# Condition number of the screened discrete Poisson matrix: a depleted GaAs slab

## Model and conventions

- Slab: n-type GaAs, $0\le x\le L$, uniform ionised donor density $N$ = 10¹⁷ cm⁻³, at 300 K. Static dielectric constant 12.87 (compiled value, Rakita 2019).
- Mesh: spacing $h$ = 2 nm, nodes $x_i=ih$, $L=Mh$. Assumed thickness $L$ = 200 nm.
- Carriers: electrons alone, Boltzmann statistics, constant Fermi level, so $n=N e^{\psi/V_T}$ with $V_T=k_BT/q$. The zero of $\psi$ is the neutral state $n=N$.
- Gates hold both faces at $\psi=-V_s$, with an assumed $V_s$ = 1.2 V.
- Debye length: $L_D=\sqrt{\varepsilon V_T/(qN)}$ = 13.6 nm.

The discrete Poisson equation is $F_i=0$ at the $M-1$ interior nodes, with

$$F_i=-D^2\psi_i-\frac{q}{\varepsilon}(N-n_i),\qquad D^2\psi_i=\frac{\psi_{i-1}-2\psi_i+\psi_{i+1}}{h^2}.$$

Newton's method solves $J\,\delta=-F$ with $J_{ij}=\partial F_i/\partial\psi_j$. We want the 2-norm condition number $\kappa$ of $J$ at the solution. For a symmetric positive definite matrix, $\kappa=\lambda_{\max}/\lambda_{\min}$.

**Spectrum of $-D^2$.** Insert $v_i=\sin(k\pi i/M)$, which vanishes at both faces. Since $\sin a(i+1)+\sin a(i-1)=2\cos a\,\sin ai$,

$$\mu_k=\frac{4}{h^2}\sin^2\frac{k\pi}{2M},\qquad k=1,\dots,M-1.$$

With $\theta=\pi h/(2L)$, the extremes are

$$\mu_{\min}=\frac{4}{h^2}\sin^2\theta,\qquad \mu_{\max}=\frac{4}{h^2}\cos^2\theta.$$

## Wrong attempt (its answer is wrong)

1. The slab is uniformly doped, so set $\partial n_i/\partial\psi_i=N/V_T$.
2. Then $J_w=-D^2+L_D^{-2}\,\mathbb 1$, and every eigenvalue shifts by $1/L_D^2$.
3. Hence
$$\kappa_w=\frac{\mu_{\max}+1/L_D^2}{\mu_{\min}+1/L_D^2}\;\to\;\frac{4/h^2+1/L_D^2}{\pi^2/L^2+1/L_D^2}\qquad(h\ll L).$$
4. For the slab, $\kappa_w$ = 177. As $L\to\infty$ at fixed $h$ it saturates at $1+4L_D^2/h^2$ = 185.

Wrong conclusion: a thicker depleted slab never pushes $\kappa$ above the saturated value.

## Symptom

Add a uniform fixed charge density $q\,\delta N$, with $\delta N$ equal to 1 percent of $N$. To first order the potential changes by the solution of $J\delta=q\,\delta N/\varepsilon$.

**What $J_w$ predicts.** At a node where $\delta$ has a positive maximum, $-D^2\delta\ge0$. The equation there leaves $\delta/L_D^2\le q\,\delta N/\varepsilon$, so

$$\delta_{\max}\le \frac{q\,\delta N\,L_D^2}{\varepsilon}=V_T\frac{\delta N}{N}.$$

This is 0.259 mV.

**What the charge demands.** First bound the electron density. Let

$$P_i=-V_s+\frac{qN}{2\varepsilon}x_i(L-x_i),\qquad -D^2P_i=\frac{qN}{\varepsilon}.$$

The difference $e_i=\psi_i-P_i$ vanishes at the faces and obeys $D^2e_i=qn_i/\varepsilon\ge0$. Each interior $e_i$ is therefore at most the mean of its neighbours, so $e_i\le0$ and $\psi_i\le P_i$. The parabola peaks at midplane, which gives

$$\frac{n_i}{N}\le\nu=\exp\!\left[\frac{1}{V_T}\left(\frac{qNL^2}{8\varepsilon}-V_s\right)\right].$$

Here $\nu$ = 4.5 × 10⁻⁹: the slab is depleted throughout. With $n$ set to zero the potential is the parabola, and the added charge lifts its midplane by

$$\frac{q\,\delta N\,L^2}{8\varepsilon}.$$

This is 7.03 mV, larger than the ceiling set by $J_w$ by the factor $L^2/(8L_D^2)$ = 27.2. The matrix $J_w$ is too stiff: it contains screening by electrons that have left.

## Faulty line

Step 1. The derivative of $n=Ne^{\psi/V_T}$ is

$$\frac{\partial n_i}{\partial\psi_i}=\frac{n_i}{V_T},\qquad\text{not}\qquad\frac{N}{V_T}.$$

The donor term $-qN/\varepsilon$ in $F_i$ is constant and drops out on differentiation. Screening follows the local mobile charge. The two expressions agree where $n_i=N$, which is the neutral state.

## Mended derivation

The Newton matrix is

$$J=-D^2+S,\qquad S=\frac{1}{L_D^2}\,\mathrm{diag}\!\left(\frac{n_i}{N}\right).$$

**Depleted slab.** All entries of $S$ lie between 0 and $\sigma=\nu/L_D^2$. By the min–max theorem, adding $S$ raises each ordered eigenvalue by an amount between 0 and $\sigma$. Therefore

$$\frac{\mu_{\max}}{\mu_{\min}+\sigma}\le\kappa\le\frac{\mu_{\max}+\sigma}{\mu_{\min}}.$$

Write $\kappa_0=\mu_{\max}/\mu_{\min}$. Both bounds differ from $\kappa_0$ by a relative amount of at most $\sigma/\mu_{\min}$, which is 9.9 × 10⁻⁸ here. To that accuracy,

$$\boxed{\kappa=\kappa_0=\cot^2\frac{\pi h}{2L}\;\to\;\frac{4L^2}{\pi^2h^2}\qquad(h\ll L)}$$

For the slab, $\kappa_0$ = 4050. It does not saturate: at fixed $h$ it grows as $L^2$ for $h\ll L$, as long as the slab stays depleted.

**Neutral slab.** With both faces at $\psi=0$, the solution is $\psi_i=0$ and $n_i=N$. Then $S=L_D^{-2}\,\mathbb 1$, and the formula of step 3 is correct, with its saturation at $1+4L_D^2/h^2$. The error lay in carrying it over to a depleted slab.

**Oxide layer.** Take a uniform oxide between fixed potentials, with no mobile carriers and with fixed charge independent of $\psi$. Then $S=0$ and $\kappa=\cot^2[\pi h/(2L)]$, with $L$ the oxide thickness. The permittivity does not enter $J=-D^2$.

## Size of the error

Dividing the two condition numbers gives

$$\frac{\kappa_0}{\kappa_w}=\frac{1+1/(L_D^2\mu_{\min})}{1+1/(L_D^2\mu_{\max})}.$$

For the same doping, mesh and face potential, with two further assumed thicknesses:

| $L$ (nm) | $\kappa_w$ (wrong) | $\kappa_0$ (depleted) | $\kappa_0/\kappa_w$ |
|---|---|---|---|
| 50 | 107 | 253 | 2.37 |
| 100 | 156 | 1010 | 6.48 |
| 200 | 177 | 4050 | 22.9 |

The thinner slabs have a lower parabola, so they are depleted as well.

The correct $\kappa_0$ pulls steadily away from the wrong $\kappa_w$ as the depleted slab thickens, shown here against $L$ at fixed $h$ = 2 nm, $N$ = 10¹⁷ cm⁻³ and $T$ = 300 K. On the logarithmic axes $\kappa_w$ bends over towards its saturated value $1+4L_D^2/h^2$ = 185, while $\kappa_0$ crosses that level and keeps rising almost as a straight line.

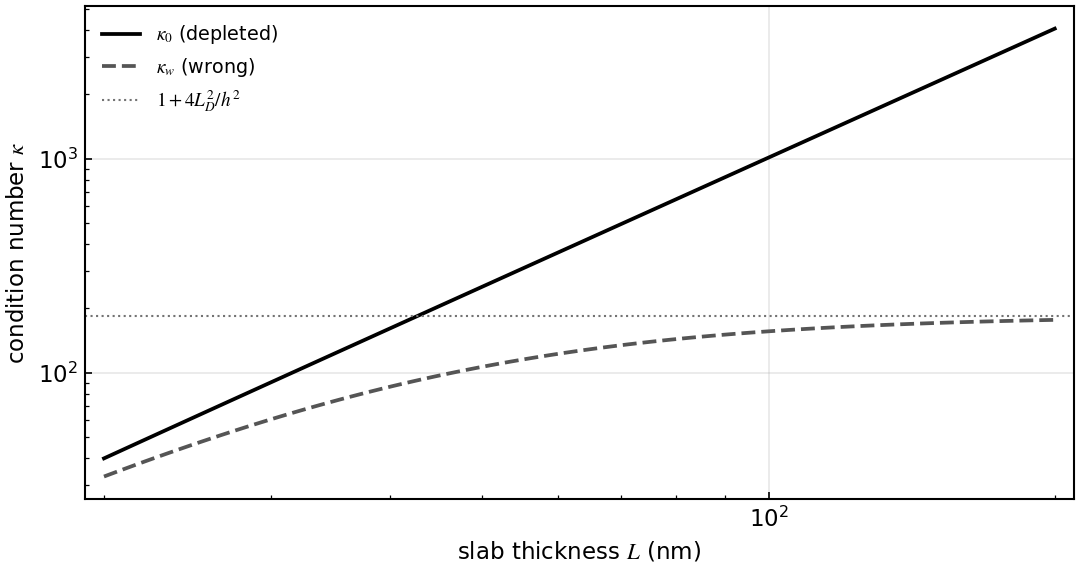

**Consequence for a stopping test.** Let a linear solver stop on $J\delta=b$ with residual $r$ and error $e=J^{-1}r$. From $\|e\|\le\|r\|/\lambda_{\min}$ and $\|b\|\le\lambda_{\max}\|\delta\|$,

$$\frac{\|e\|}{\|\delta\|}\le\kappa\,\frac{\|r\|}{\|b\|}.$$

Equality holds when $b$ lies along the top eigenvector and $r$ along the lowest one. For a relative residual of 10⁻⁶ and $L$ = 200 nm:

- wrong guarantee, from $\kappa_w$: relative error at most 1.77 × 10⁻⁴;
- correct guarantee, from $\kappa_0$: relative error at most 0.00405.

The wrong analysis understates the worst-case error of the Newton step by the factor 22.9.